Worst-pattern signal of unshielded vertical bitlines: response to changes

Model

In a 3D DRAM each vertical bitline passes through N tiers of cells. A wordline in one tier opens one cell on every bitline of a row. Premises:

• The row is infinite and uniform, and all capacitors are linear.
• A bitline couples by Cc to each of its two nearest neighbours and to no other floating line.
• The cell plate and the bitlines of other rows are fixed nodes. Wordlines count as fixed nodes too; their switching injects no charge.
• The bitlines are precharged to VDD/2 and then float. A cell of capacitance Cs starts at VDD or 0, and charge sharing runs to completion.
• The array is open: the signal vₙ of line n is its voltage relative to a fixed reference VDD/2, taken before the sense amplifiers switch on.

Let cc be the coupling per tier, cg the capacitance per tier to fixed nodes, and Cp the capacitance of wiring and amplifier input to fixed nodes. Then

C0 = Cs + Cp + N·cg,  Cc = N·cc,  q = Cs·VDD/2.

C0 includes the opened cell and excludes the coupling. Cell n injects qₙ = +q or −q. Charge conservation on line n gives

C0·vₙ + Cc(2vₙ − vₙ₋₁ − vₙ₊₁) = qₙ.  (1)

Worst pattern

Define k = Cc/C0 > 0 and s = √(1 + 4k). Put a unit charge on line 0 and none elsewhere. The bounded solution has the form Gₙ = G₀·λ^|n| with |λ| < 1.

For n ≠ 0, (1) requires k(λ + 1/λ) = 1 + 2k, so λ = (s − 1)/(s + 1). For n = 0 it requires C0·G₀[1 + 2k(1 − λ)] = 1, and the bracket equals s. Hence

Gₙ = λ^|n|/(s·C0).  (2)

Every Gₙ is positive. A victim that injects +q therefore has its lowest signal when all other cells inject −q.

Split this pattern into −q on every line plus 2q on the victim. The uniform part leaves the coupling capacitors uncharged and gives −q/C0 on each line. The remainder gives 2q·Gₙ. The victim signal V = v₀ is

V = (q/C0)[2/√(1 + 4Cc/C0) − 1] = (q/C0)(2 − s)/s.  (3)

It vanishes at s = 2, that is at

Cc = 3C0/4.  (4)

At this collapse threshold the other cells together cancel the victim's own contribution. Beyond it the signal has the wrong sign.

Question

Take a model array with N = 60 tiers and the assumed values Cs = 8 fF, Cp = 4 fF, cg = 0.05 fF, cc = 0.1 fF and VDD = 1 V. All numbers below belong to this model.

Then C0 = 15 fF, Cc = 6 fF, k = 0.400 and s = 1.61. A uniform pattern gives a signal of magnitude q/C0 = 267 mV; the worst pattern gives V = 64.1 mV.

Predict the sign and size of the change in V when, one at a time:

(a) VDD rises by 20%;
(b) cc rises by 20% at fixed cg;
(c) C0 rises by 20% through added Cp;
(d) Cs rises by 20%;
(e) N rises by 20%;
(f) the victim has leaked 20% of its charge q, while the other cells keep theirs;
(g) every second line, including both neighbours of the victim, is held at VDD/2 and has no opened cell.

Reasoning

Below collapse, 1 < s < 2. Differentiating (3) with ds/dk = 2/s gives

d ln V = d ln q − A·d ln Cc + (A − 1)·d ln C0,  (5)

A = (s² − 1)/[s²(2 − s)].

A is positive and diverges at collapse, where V is the vanishing difference of two finite terms. Here A = 1.59. For a parameter p define the sensitivity E = d ln V/d ln p. The first-order prediction for the relative change of V is E times the relative change of p.

(a) Supply. It scales q and leaves k alone, so E = 1 and V rises in proportion. The victim and its aggressors scale together, so the threshold (4) does not move.

(b) Coupling. The victim passes more of its charge to the neighbours and receives more of their opposite charge. V falls, with E = −A = −1.59.

(c) Fixed capacitance. Two effects compete: q/C0 falls, but so does k. The net sensitivity is

E = A − 1 = (s³ − s² − 1)/[s²(2 − s)].

The numerator increases with s for s > 1 and has its zero at s = 1.466, or k = 0.287. At smaller k added capacitance lowers V; at larger k it raises V. The model lies on the larger side, so V rises, with E = +0.588.

(d) Cell capacitance. Both q and C0 grow, and E = 1 + (A − 1)Cs/C0. Since A > 0 and Cs < C0, E is positive throughout the range below collapse. Here E = +1.31.

(e) Tiers. Cc grows in proportion to N, while C0 grows through its share w = N·cg/C0 = 0.200. Thus E = −A + (A − 1)w = −A(1 − w) − w. Both terms are negative, so V falls. Here E = −1.47.

(f) Leakage. Let the victim inject ηq. By (2) it loses (1 − η)q/(s·C0), while the contribution of the other cells stays the same. Dividing by (3) gives a relative loss (1 − η)/(2 − s). The fractional loss of charge is amplified by 1/(2 − s) = 2.58.

(g) Held neighbours. In the unshielded row, (1) for the victim reads (C0 + 2Cc)V = q + 2Cc·v₁, where

v₁ = (q/C0)(2λ/s − 1) = −(q/C0)(s² − s + 2)/[s(s + 1)].

This is negative for every s > 1; here v₁ = −189 mV. Holding the neighbours sets v₁ to zero, so V rises by 2Cc|v₁|/(C0 + 2Cc) = 84.1 mV.

Calculation

For (a) to (e), insert the new q, C0 and Cc into (3). For (f), the extra charge on the victim is (1 + η)q in place of 2q:

V = (q/C0)[(1 + η)/s − 1].  (6)

For (g), the victim sees fixed nodes on both sides:

V = q/(C0 + 2Cc).  (7)

Change | new V (mV) | predicted change (%) | calculated change (%)
(a) supply | 76.9 | +20.0 | +20.0
(b) coupling | 45.4 | -31.8 | -29.1
(c) fixed capacitance | 68.7 | +11.8 | +7.2
(d) cell capacitance | 80.6 | +26.3 | +25.8
(e) tiers | 47.6 | -29.4 | -25.8
(f) leakage | 31.0 | -51.6 | -51.6
(g) held neighbours | 148 | +131.1 | +131.1

All predicted signs hold. In (a), (f) and (g) the sizes agree as well, because V is linear in the charges and in v₁. In (b) to (e) the prediction is the tangent to a curved function, and it overstates the size of each of these four changes.

Larger changes

Fixed capacitance. At fixed q and Cc, V peaks where the sensitivity in (c) changes sign, at C0 = 20.9 fF. The peak is 69.8 mV, so no amount of added Cp gains more than 8.8%.

Tiers. Inserting the tier dependence of C0 and Cc into (4) gives the collapse height

N* = 3(Cs + Cp)/(4cc − 3cg),  for 4cc > 3cg.

Here N* = 144. At N = 180 the signal is −9.45 mV, and a higher supply makes it more negative. If instead 4cc ≤ 3cg, then k < cc/cg ≤ 3/4 at every height and the signal stays positive.

The two worst-pattern curves, for VDD = 1 V and for a supply 20% higher, cross zero at the same height, N* = 144: the higher supply scales the signal but does not delay the collapse. The plot shows V against N with Cs, Cp, cg and cc fixed at their model values. With held neighbours and VDD = 1 V, the signal (7) also falls with N but stays positive.

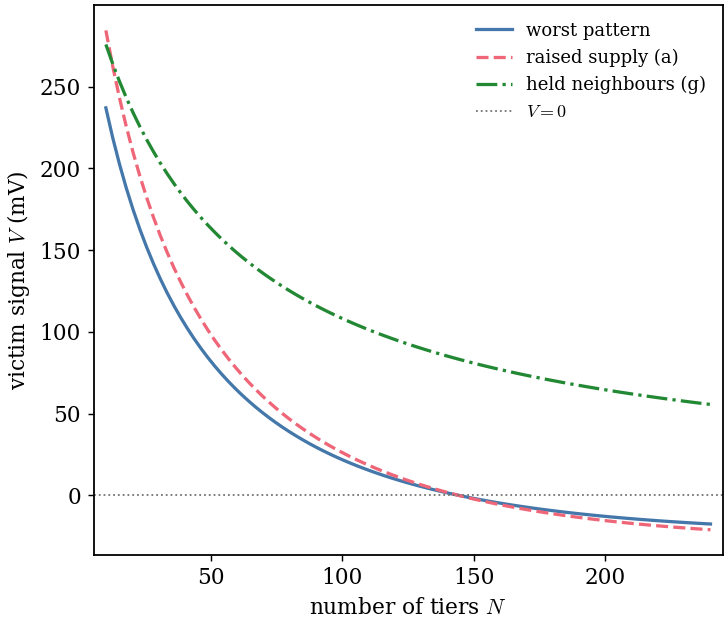

Leakage. By (6) the signal vanishes at η = s − 1 = 0.612. The victim reads with the wrong sign once it has lost more than 38.8% of q. With held neighbours its signal is ηq/(C0 + 2Cc), which is independent of the other cells and positive for every η > 0 and every N.